# How a screw array below a free surface responds to thickness, spacing and mismatch

Dear colleague,

A crystalline layer on a miscut substrate can carry a shear mismatch that parallel screw dislocations at the interface relieve. Suppose you have such an array and change one condition. What happens to the energy of each line, and what happens to the spacing that the array prefers?

I take five changes, each from the same starting state:

- **A.** The film is made twice as thick at the same spacing.
- **B.** The spacing is halved at the same thickness.
- **C.** The core radius is doubled.
- **D.** The mismatch is raised by 10 percent, and the spacing adjusts to equilibrium.
- **E.** The film is made twice as thick at the same mismatch, and the spacing adjusts to equilibrium.

## The model

Film and substrate are isotropic and linearly elastic with one shear modulus $\mu$. The surface and the interface are flat and parallel, the substrate is infinitely deep, and the miscut enters through the shear mismatch alone. The lines are straight, infinitely long and parallel to $z$. They lie at the interface, at depth $h$ equal to the film thickness, with spacing $p$ along $x$. Their Burgers vectors, all of one sign, have length $b$ and point along $z$. The depth coordinate $y$ is zero at the surface and grows into the solid. The core radius $r_0$ is a cutoff that also absorbs the core energy, and I keep the leading order in $r_0/h$ and $r_0/p$.

The starting state has $h=$ 50 nm and $p=$ 100 nm. For this model semiconductor layer I assume $\mu=$ 30 GPa, $b=$ 0.4 nm and $r_0=$ 0.4 nm. The numbers below therefore belong to the model, not to a particular compound.

## The energy of each line

The displacement $w$ points along $z$. An opposite image line at height $h$ above the surface cancels the traction $\tau_{yz}$ of each real line at $y=0$. On the vertical plane through one line, the stress of the real array contains the sum

$$\sum_{n=-\infty}^{\infty}\frac{h-y}{n^2p^2+(h-y)^2}=\frac{\pi}{p}\coth\frac{\pi(h-y)}{p}.$$

The images give the same form with $h+y$. With the sign of $b$ chosen so that the film shear is positive,

$$\tau_{xz}(0,y)=\frac{\mu b}{2p}\left[\coth\frac{\pi(h-y)}{p}+\coth\frac{\pi(h+y)}{p}\right].$$

Now create all lines together by slipping the faces of a vertical cut above each line through $b$. The stress grows in proportion to the slip, so the work per unit length of each line is

$$E=\frac b2\int_0^{h-r_0}\tau_{xz}(0,y)\,dy
=\frac{\mu b^2}{4\pi}\ln\frac{\sinh[\pi(2h-r_0)/p]}{\sinh(\pi r_0/p)}.$$

To leading order in the core radius this becomes

$$\boxed{E=E_0\ln\left[\frac{p}{\pi r_0}\sinh\frac{2\pi h}{p}\right],\qquad E_0=\frac{\mu b^2}{4\pi}.}$$

For $p\gg h$ the hyperbolic sine equals its argument to leading order, and $E\to E_0\ln(2h/r_0)$, the energy of an isolated line. For $p\ll h$ it becomes half an exponential, and

$$E\to\frac{\mu b^2h}{2p}+E_0\ln\frac{p}{2\pi r_0}.$$

The first term is the energy of a uniform shear $b/p$ in a strip of width $p$ and height $h$. The second is the near field of the line. At fixed $p/r_0$, the first term dominates as $h/p$ grows without bound.

I write $u=2\pi h/p$, which is 3.14 in the starting state. There $E_0=$ 2.38 eV/nm and $E=$ 16.3 eV/nm.

## Changes A, B and C: energy at a prescribed spacing

### First by reasoning

**A, thicker film.** The array shears the film by $b/p$ on average. Doubling the thickness adds an equal volume of sheared film above each line, so $E$ must rise. The uniform-shear term predicts a rise of $\mu b^2h/(2p)=E_0u$, which is 7.49 eV/nm.

**B, closer lines.** Halving $p$ doubles the mean shear and halves the strip that belongs to each line. The shear energy per line therefore doubles, a rise of $E_0u$. The near field has half the room, which takes away $E_0\ln2$. The predicted change is $E_0(u-\ln2)$, a rise of 5.84 eV/nm.

**C, larger core radius.** A larger cutoff removes strongly strained material next to the line, so $E$ falls. The radius enters as a factor inside the logarithm. The fall must be $E_0\ln2$, whatever the thickness and spacing.

### Then by calculation

The boxed result gives, with $u$ taken in the starting state,

$$\Delta E_A=E_0\ln\frac{\sinh2u}{\sinh u}=E_0\ln(2\cosh u),$$

$$\Delta E_B=E_0\ln\frac{\sinh2u}{2\sinh u}=E_0\ln\cosh u,$$

$$\Delta E_C=-E_0\ln2.$$

| Change | Reasoned change of $E$ (eV/nm) | Calculated change of $E$ (eV/nm) |
|---|---:|---:|
| A: $h$ doubled | 7.49 | 7.49 |
| B: $p$ halved | 5.84 | 5.84 |
| C: $r_0$ doubled | −1.65 | −1.65 |

In A and B the estimate falls short by the same amount, $E_0\ln(1+e^{-2u})$. The signs hold for every positive $u$, because $\cosh u>1$.

Two consequences follow. An isolated line would gain $E_0\ln2=$ 1.65 eV/nm when the film thickness doubles; a line in the array gains more because its neighbours help to shear the added material. In B there are also twice as many lines per area. The array energy per area rises from 0.0261 to 0.0708 J/m², more than a doubling.

## What fixes the equilibrium spacing

Let the coherent film carry a uniform elastic shear $-\gamma$, with $\gamma>0$, while the substrate is unstrained. The array adds positive shear to the film. Its average follows by integrating the stress of one line and its image over all $x$ and dividing by $p$. At any depth inside the film, each of the two contributes $b/(2p)$, so the mean is $b/p$.

The cross term in the elastic energy per area is then $-\mu\gamma bh/p$. With the line density $q=1/p$, the total energy per area is

$$G(q)=\frac{\mu\gamma^2h}{2}-\mu\gamma bh\,q+qE(q).$$

Setting $dG/dq=0$ gives

$$\mu\gamma bh=M,\qquad
M=\frac{d(qE)}{dq}=E+E_0(u\coth u-1).$$

The left side is the mismatch energy released by one more line. The right side is the marginal cost of that line. It exceeds $E$ because the new line also raises the energy of the others. Its slope is

$$\frac{dM}{dq}=2\pi hE_0\left[\left(\coth u-\frac1u\right)+\left(\coth u-\frac{u}{\sinh^2u}\right)\right].$$

Both round brackets are positive for $u>0$, the first because $\tanh u<u$ and the second because $\sinh2u>2u$. A stationary point is therefore the unique minimum of $G$. As $q\to0$, the balance gives the threshold mismatch

$$\gamma_c=\frac{b}{4\pi h}\ln\frac{2h}{r_0}.$$

In the starting state the threshold is 0.352 percent. I choose the mismatch that makes the starting spacing the equilibrium one, which is $\gamma=$ 0.571 percent.

## Changes D and E: spacing in equilibrium

### First by reasoning

For a dense array, replacing $\sinh u$ by $e^u/2$ and $\coth u$ by 1 gives

$$M\approx E_0\left[2u-\ln(2\pi r_0q)-1\right],\qquad q\frac{dM}{dq}\approx E_0(2u-1).$$

**D, larger mismatch.** Each line now releases more energy, so the marginal cost must rise to match it. Since $M$ grows with $q$, more lines enter and the spacing falls. To first order,

$$\frac{\delta q}{q}\approx\frac{M}{E_0(2u-1)}\,\frac{\delta\gamma}{\gamma}.$$

This predicts a density increase of 17.0 percent and a spacing of 85.5 nm.

**E, thicker film at the same mismatch.** Change A showed that each line becomes more expensive. It is tempting to conclude that the array thins out. But the energy released by a line, $\mu\gamma bh$, doubles. At the old spacing it becomes $2M$, while the marginal cost rises to about $M+2uE_0$. In units of $E_0$ these are 18.0 and 15.3. The release is larger, so lines enter and the spacing falls. Dividing the difference by the new slope gives

$$\frac{\delta q}{q}\approx\frac{M/E_0-2u}{4u-1},$$

with $M$ and $u$ from the starting state. The predicted spacing is 81.1 nm.

### Then by calculation

Solving $\mu\gamma bh=M$ with the full hyperbolic functions gives:

| Change | Reasoned spacing (nm) | Calculated spacing (nm) |
|---|---:|---:|
| D: $\gamma$ raised by 10 percent | 85.5 | 85.6 |
| E: $h$ doubled, $\gamma$ kept | 81.1 | 81.2 |

In D the line density rises by 16.9 percent, a larger fraction than the mismatch itself. In E the mean elastic shear left in the film, $\gamma-b/p$, falls from 0.171 to 0.0788 percent.

The equilibrium spacing falls as the mismatch rises, and at the same mismatch the thicker film has the more closely spaced lines. The curves show the balance $\gamma=M/(\mu bh)$ against $p$ for $h=$ 50 nm and $h=$ 100 nm, with $b$ and $r_0$ both fixed at 0.4 nm. Starting where the curve for the thinner film meets the lower horizontal line, change D follows that curve up to the raised mismatch, while change E moves along the lower line to the curve for the thicker film.

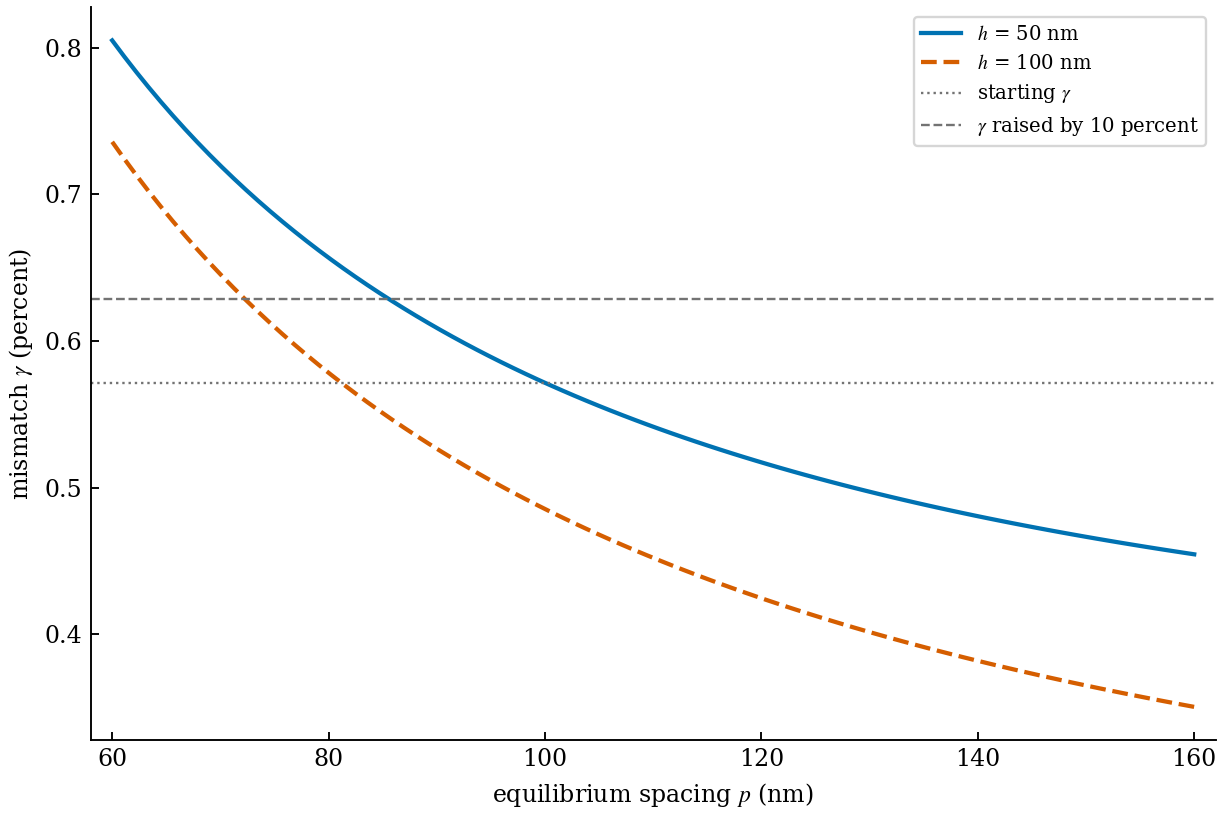

Changes A and E thus answer different questions about the same thicker film. At a prescribed spacing, each line costs more. At a prescribed mismatch, the release grows more than the marginal cost at the old spacing, and the film takes up more lines despite their higher price.